# Single-scatterer state count, Friedel sum and virtual bound state

## 1. Premises and conventions

**P1.** The electrons are independent and nonrelativistic, with mass $m_e$, at zero temperature. The potential does not depend on spin, so each orbital state counts twice.

**P2.** The host is a uniform electron gas filled up to the Fermi energy $E_F$. Its constant potential is the zero of energy, so $E=\hbar^2k^2/2m_e$.

**P3.** One scatterer sits at the origin. Its potential is real, spherical, independent of energy, no more singular than $1/r$ at the origin, and zero beyond a muffin-tin radius $a$. It may differ between angular-momentum channels, so we write $V_l(r)$, and it vanishes for $l>l_{\max}$.

We seek $\Delta N(E)$, the change that the scatterer makes in the number of states below an energy $E>0$, both spins included. Its derivative $\Delta\rho=d\Delta N/dE$ is the change in the density of states. A prime on a Bessel function means the derivative with respect to its argument; any other prime means $d/dr$.

## 2. The phase shift

Spherical symmetry lets us write an orbital as $[u_l(r)/r]\,Y_{lm}$. The Schrödinger equation becomes

$$u_l''=(U_l-k^2)\,u_l,\qquad U_l=\frac{l(l+1)}{r^2}+\frac{2m_eV_l(r)}{\hbar^2},\tag{1}$$

and the regular solution starts as $r^{l+1}$. Since $m$ does not appear, each radial solution stands for $2(2l+1)$ states.

> **Predict.** Outside the sphere the electron is free. Apart from normalisation, how many real numbers describe what the scatterer has done to $u_l$ at one energy?

One. For $r>a$ the solution is a real combination of the spherical Bessel and Neumann functions $j_l$ and $n_l$, with the sign convention $n_0(x)=-\cos x/x$. Normalisation removes one of the two coefficients and leaves an angle, the phase shift $\delta_l$:

$$u_l=kr\,[\cos\delta_l\,j_l(kr)-\sin\delta_l\,n_l(kr)]\;\longrightarrow\;\sin\!\left(kr-\frac{l\pi}{2}+\delta_l\right)\tag{2}$$

as $r\to\infty$. Let $\beta_l(E)$ be the logarithmic derivative of the interior solution $u_l/r$ at $r=a$. Continuity of value and slope requires $\cos\delta_l\,(kj_l'-\beta_lj_l)=\sin\delta_l\,(kn_l'-\beta_ln_l)$, or

$$\cot\delta_l=\frac{k\,n_l'(ka)-\beta_l\,n_l(ka)}{k\,j_l'(ka)-\beta_l\,j_l(ka)}.\tag{3}$$

## 3. Fixing the branch

Equation (3) determines $\delta_l$ up to a multiple of $\pi$. A count of states needs that multiple too.

> **Predict.** The exterior wave looks the same, apart from its sign, when $\delta_l$ grows by $\pi$. Which feature of the whole function $u_l$ could tell the two cases apart?

Its number of nodes. To follow the nodes, introduce an amplitude $A(r)>0$ and a continuous angle $\varphi_l(r)$ by

$$u_l=A\sin\varphi_l,\qquad u_l'=kA\cos\varphi_l,\qquad \varphi_l(0)=0.$$

Differentiate $\tan\varphi_l=ku_l/u_l'$ and use (1):

$$\frac{\varphi_l'}{\cos^2\varphi_l}=k\left(1-\frac{u_lu_l''}{u_l'^2}\right)=k-\frac{U_l-k^2}{k}\tan^2\varphi_l.$$

Multiplication by $\cos^2\varphi_l$ gives

$$\varphi_l'=k-\frac{U_l}{k}\sin^2\varphi_l.\tag{4}$$

At a node $\varphi_l$ is a multiple of $\pi$, and there $\varphi_l'=k>0$. The angle therefore crosses each multiple of $\pi$ once, going upward. The number of nodes between the origin and a radius $R$ is $\lfloor\varphi_l(R)/\pi\rfloor$, where the brackets denote the integer part.

Let $\varphi_l^0$ be the same angle without the scatterer. By (2), the difference $\varphi_l-\varphi_l^0$ tends to $\delta_l$ plus a multiple of $\pi$. We choose the branch on which that multiple is zero:

$$\delta_l(E)=\lim_{r\to\infty}\left[\varphi_l(r)-\varphi_l^0(r)\right].\tag{5}$$

This phase shift is continuous in energy and vanishes when $V_l=0$. An attractive potential increases the right side of (4), so by the comparison theorem for first-order equations it gives a positive phase shift.

## 4. Counting the states

Enclose the system in a hard spherical wall of radius $R>a$. Sturm's oscillation theorem says that the number of levels below $E$ in channel $l$ equals the number of nodes that the regular solution at energy $E$ has inside the wall. Bound levels at negative energy are part of this number.

Put $x=\varphi_l^0(R)/\pi$ and $d=\delta_l/\pi$. For large $R$, the scatterer changes the number of radial levels by

$$\lfloor x+d\rfloor-\lfloor x\rfloor.$$

> **Predict.** This is an integer, and it jumps as the wall moves. What is its average over the position of the wall?

Write $d=p+f$, with $p$ an integer and $0\le f<1$. At large $R$, equation (4) gives $dx/dR\to k/\pi$, so moving the wall by $\pi/k$ sweeps $x$ uniformly through a unit interval. The difference equals $p+1$ on a fraction $f$ of that interval and $p$ on the rest. Its mean is $p+f=\delta_l/\pi$.

We define $\Delta N$ by this mean, taken as $R\to\infty$, which removes the dependence on the wall. Multiplying by the degeneracy $2(2l+1)$ and adding the channels gives the **single-scatterer state count**:

$$\boxed{\Delta N(E)=\frac{2}{\pi}\sum_l(2l+1)\,\delta_l(E)}\tag{6}$$

Differentiation gives

$$\Delta\rho(E)=\frac{2}{\pi}\sum_l(2l+1)\frac{d\delta_l}{dE}.\tag{7}$$

Each advance of $\delta_l$ by $\pi$ thus adds one complete shell of $2(2l+1)$ states.

To put (6) into the variables of Korringa-Kohn-Rostoker theory, multiply the bracket in (2) by $e^{i\delta_l}$. It becomes $j_l-ikt_lh_l$, where $h_l=j_l+in_l$ is the outgoing wave and

$$t_l=-\frac{1}{k}\,e^{i\delta_l}\sin\delta_l$$

is the single-site t-matrix. The scattering matrix $S$ is diagonal in $l$ and $m$, with elements $S_l=1-2ikt_l=e^{2i\delta_l}$. Each element occurs $2l+1$ times, so

$$\Delta N(E)=\frac{1}{\pi}\,\mathrm{Im}\ln\det S(E),\tag{8}$$

with the branch of the logarithm fixed by (5). The determinant runs over $l$ and $m$; the factor for spin is already included.

## 5. Where the added states are

Equation (6) counts states in the whole box. To use it for screening we need to know how they are distributed in space. Remove the wall and let $R$ be the radius of an imaginary sphere in the infinite gas.

> **Predict.** If the added weight were spread evenly through the gas, the part inside the sphere would grow with $R$. If it belongs to the scatterer, what should happen instead?

It should settle about a value independent of $R$. To check this, write $\dot u=\partial u_l/\partial k$ and differentiate (1) with respect to $k$:

$$\dot u''=(U_l-k^2)\,\dot u-2ku.$$

Combining this with (1) gives $(u'\dot u-u\dot u')'=2ku^2$. The bracket vanishes at the origin, so

$$\int_0^Ru^2\,dr=\frac{1}{2k}\left[u'\dot u-u\dot u'\right]_{r=R}.$$

For large $R$ insert $u=\sin\theta$, with $\theta=kR-l\pi/2+\delta_l$. Then $u'=k\cos\theta$ and $\dot\theta=R+d\delta_l/dk$, and the bracket is $k\dot\theta-\sin\theta\cos\theta$. Up to terms that vanish as $R\to\infty$,

$$\int_0^Ru^2\,dr=\frac12\left(R+\frac{d\delta_l}{dk}\right)-\frac{\sin2\theta}{4k}.\tag{9}$$

The functions $\sqrt{2/\pi}\,u_l$ are normalised to $\delta(k-k_1)$ for two wave numbers $k$ and $k_1$. The number of states per unit $k$ inside the sphere is therefore (9) times $2(2l+1)\cdot2/\pi$. Subtract the same expression with $\delta_l=0$, using $\sin(y+2\delta_l)-\sin y=2\sin\delta_l\cos(y+\delta_l)$. The change in the number $Q_l$ inside the sphere obeys

$$\frac{d\Delta Q_l}{dk}=\frac{2(2l+1)}{\pi}\left[\frac{d\delta_l}{dk}-\frac{\sin\delta_l}{k}\cos(2kR-l\pi+\delta_l)\right].\tag{10}$$

The term proportional to $R$ has cancelled. The second term oscillates with $R$ and has zero mean over a period. The first is independent of $R$ and reproduces (7), so the added weight belongs to the scatterer and its surroundings.

## 6. The Friedel sum

Integrate the mean of (10) from $k=0$ to the Fermi wave number. The scattering states contribute $2(2l+1)[\delta_l(E_F)-\delta_l(0)]/\pi$ displaced electrons.

> **Predict.** This differs from (6) by a term in $\delta_l(0)$. Which electrons are still missing?

Those in bound levels. If the channel has $b_l$ bound radial levels, they hold $2(2l+1)b_l$ electrons. Levinson's theorem states that $\delta_l(0)=\pi b_l$ for a potential obeying P3, provided there is neither a bound state nor a resonance at zero energy. The bound electrons then cancel the term in $\delta_l(0)$, and the total displaced number is $\Delta N(E_F)$.

Now add a premise about the charge.

**P4.** The scatterer carries an ionic charge larger by $\Delta Z\,e$ than that of the host ion it replaces, where $e>0$ is the elementary charge. Screening is complete: the distant gas keeps its Fermi energy, and the displaced electrons, counted by the mean above, cancel the excess charge.

Neutrality reads $\Delta Z\,e-e\,\Delta N(E_F)=0$, which is the **Friedel sum rule**:

$$\boxed{\Delta Z=\frac{2}{\pi}\sum_l(2l+1)\,\delta_l(E_F)}\tag{11}$$

Equation (6) holds for any potential allowed by P3, whereas (11) is a condition that the screened potential has to meet.

Both sides must use the same division into core and counted states. If a filled shell is moved out of the ionic core and into the count, $\Delta Z$ rises by $2(2l+1)$ and $\delta_l$ rises by $\pi$, so (11) is preserved.

## 7. A resonance in the d channel

Suppose that for $l=2$ the right side of (3) passes through zero with negative slope at an energy $E_d>0$. Define a positive energy $\Gamma$ by

$$\left.\frac{d\cot\delta_2}{dE}\right|_{E_d}=-\frac{2}{\Gamma}.$$

**P5.** In an energy window that contains $E_d$ and $E_F$, we replace $\cot\delta_2$ by its linear term about $E_d$. The channel has no bound level, and $0<\delta_2<\pi$ in the window.

Then $\cot\delta_2=2(E_d-E)/\Gamma$, or

$$\tan\delta_2=\frac{\Gamma}{2(E_d-E)}.\tag{12}$$

> **Predict.** The tangent jumps from $+\infty$ to $-\infty$ at $E_d$. Does the number of states jump?

No. The phase shift (5) is continuous, so it passes smoothly through $\pi/2$. The continuous solution of (12) between $0$ and $\pi$ is

$$\delta_2(E)=\frac{\pi}{2}+\arctan\frac{2(E-E_d)}{\Gamma},\tag{13}$$

with the principal value of the arctangent. The d channel contributes $\Delta N_2=(10/\pi)\,\delta_2$ to (6). Its derivative is

$$\boxed{\Delta\rho_2(E)=\frac{10}{\pi}\,\frac{\Gamma/2}{(E-E_d)^2+\Gamma^2/4}}\tag{14}$$

Because $\sin^2\delta_2=1/(1+\cot^2\delta_2)$, this can also be written

$$\Delta\rho_2(E)=\frac{20}{\pi\Gamma}\sin^2\delta_2(E).\tag{15}$$

> **Predict.** Is $\Gamma$ the half width or the full width of this Lorentzian? Does its area depend on $\Gamma$?

The maximum is $20/(\pi\Gamma)$, at $E_d$. The denominator of (14) doubles at $E=E_d\pm\Gamma/2$, so $\Gamma$ is the **full width at half maximum**. By (13), the number of states within a distance $W$ of the centre is

$$\int_{E_d-W}^{E_d+W}\Delta\rho_2\,dE=\frac{20}{\pi}\arctan\frac{2W}{\Gamma}.\tag{16}$$

Five states lie between the half-maximum points. As $W/\Gamma\to\infty$ the number tends to **ten**, whatever the value of $\Gamma$: the complete Lorentzian has room for the ten electrons of a d shell. Within the window of P5, this limit is approached when $\Gamma$ is small compared with the distance from $E_d$ to either edge.

As $\Gamma\to0$, (13) turns into a step of height $\pi$, and $\Delta N_2$ jumps by ten at $E_d$, as it would at a bound d level. For finite $\Gamma$, the scattering matrix is

$$S_2=\frac{\cot\delta_2+i}{\cot\delta_2-i}=\frac{E-E_d-i\Gamma/2}{E-E_d+i\Gamma/2},$$

with a pole at $E=E_d-i\Gamma/2$. At that energy the time factor $e^{-iEt/\hbar}$ has squared modulus $e^{-\Gamma t/\hbar}$. The level thus decays into the continuum with lifetime $\tau=\hbar/\Gamma$. This broadened level is the **virtual bound state**.

Its occupation, defined as the number of displaced d electrons, is $N_d=(10/\pi)\,\delta_2(E_F)$. Inserting $\delta_2(E_F)=\pi N_d/10$ into (12) and (15) gives

$$E_F-E_d=-\frac{\Gamma}{2}\cot\frac{\pi N_d}{10},\qquad \Delta\rho_2(E_F)=\frac{20}{\pi\Gamma}\sin^2\frac{\pi N_d}{10}.\tag{17}$$

For $N_d>5$ the cotangent is negative, so a resonance that is more than half filled is centred below the Fermi energy. Equations (17) rest on P1 to P3 and P5. If P4 also holds and all other phase shifts vanish at $E_F$, then (11) gives $N_d=\Delta Z$.

## 8. Illustration: a model of Ni in Cu

Replace one copper atom, of atomic number 29, by a nickel atom, of atomic number 28. We describe the system by the following assumptions, and the results are those of this model.

- Both atoms have an assumed inert core of 18 electrons.
- Each host atom also keeps a closed shell of ten d electrons and gives its one remaining electron to the gas. The assumed Fermi energy is 7 eV.
- The d states of the impurity form a resonance obeying P5, with an assumed full width of 0.5 eV.
- All phase shifts other than $\delta_2$ are assumed to be zero.

> **Predict.** Nickel has one proton fewer than copper. Should the left side of (11) be $-1$?

Not with the branch used in (13). The host ion, with its d shell included in the core, has charge $+e$. The impurity ion has charge $+10e$, because its d states are now among the counted states. The excess is $\Delta Z=$ 9, and (11) gives

$$N_d=\Delta Z,\qquad \delta_2(E_F)=\frac{9\pi}{10}.$$

The difference of the atomic numbers reappears if we count from a full d shell, whose phase shift is $\pi$:

$$\frac{10}{\pi}\left[\delta_2(E_F)-\pi\right]=-1.$$

The two phase shifts $9\pi/10$ and $-\pi/10$ have the same t-matrix. They describe the same state of the impurity, as nine d electrons or as one d hole.

The first of equations (17) puts the centre of the resonance 0.769 eV below the Fermi energy, at $E_d=$ 6.23 eV. The lifetime is $\tau=$ 1.32 fs. Equations (13) and (14) give the following values, with both spins included.

| Energy | $E$ (eV) | $\delta_2$ (rad) | $\Delta N_2$ | $\Delta\rho_2$ (states/eV) |
|---|---|---|---|---|
| $E_d-\Gamma/2$ | 5.98 | 0.785 | 2.5 | 6.37 |
| $E_d$ | 6.23 | 1.57 | 5.0 | 12.7 |
| $E_d+\Gamma/2$ | 6.48 | 2.36 | 7.5 | 6.37 |
| $E_F$ | 7.00 | 2.83 | 9.0 | 1.22 |

The Fermi energy lies above the upper half-maximum point, where the Lorentzian has fallen to 9.55 percent of its peak. The tail above $E_F$ contains the one empty state.

For comparison, the number of free-electron states below $E$ grows as $E^{3/2}$. With one electron per atom, the host density of states at the Fermi energy is therefore $3/(2E_F)$, or 0.214 states per eV and atom. The impurity adds 5.67 times this amount.

> **Predict.** Double the width while keeping the impurity neutral. What happens to the occupation, the position of the resonance and the added density of states at $E_F$?

The Friedel sum holds the occupation at nine, so $\delta_2(E_F)$ is unchanged. By (17), the distance $E_F-E_d$ doubles to 1.54 eV, and $\Delta\rho_2(E_F)$ halves to 0.608 states per eV.

The peak drops to half its height and moves away from the Fermi energy, from 6.23 eV to 5.46 eV, when the width is doubled. The curves are the Lorentzian (14) for $\Gamma=$ 0.5 eV and 1.0 eV, with $E_F=$ 7 eV and $N_d=$ 9 held fixed and P5 taken to hold over the range shown. The broader resonance is lower at $E_F$ but falls off more slowly, so the complete tail above $E_F$ holds one empty state in both cases.

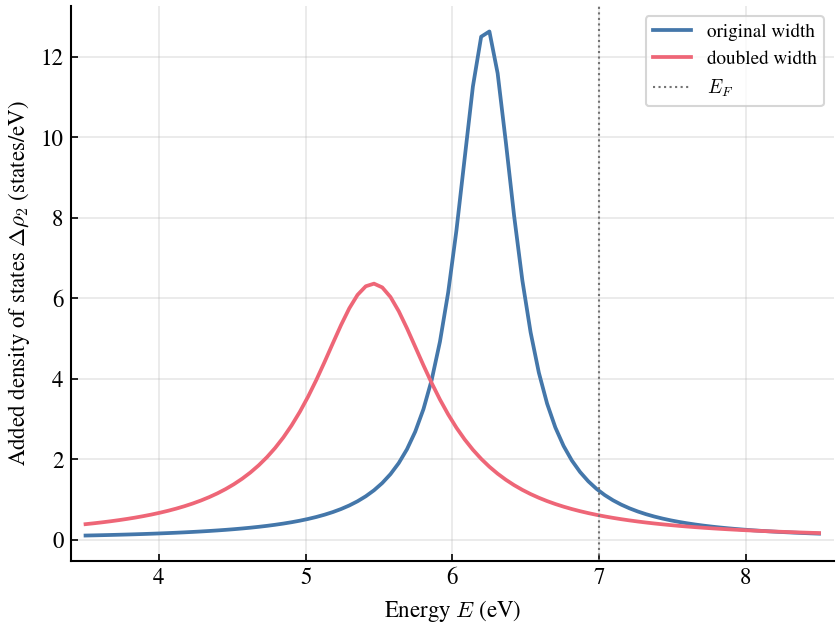

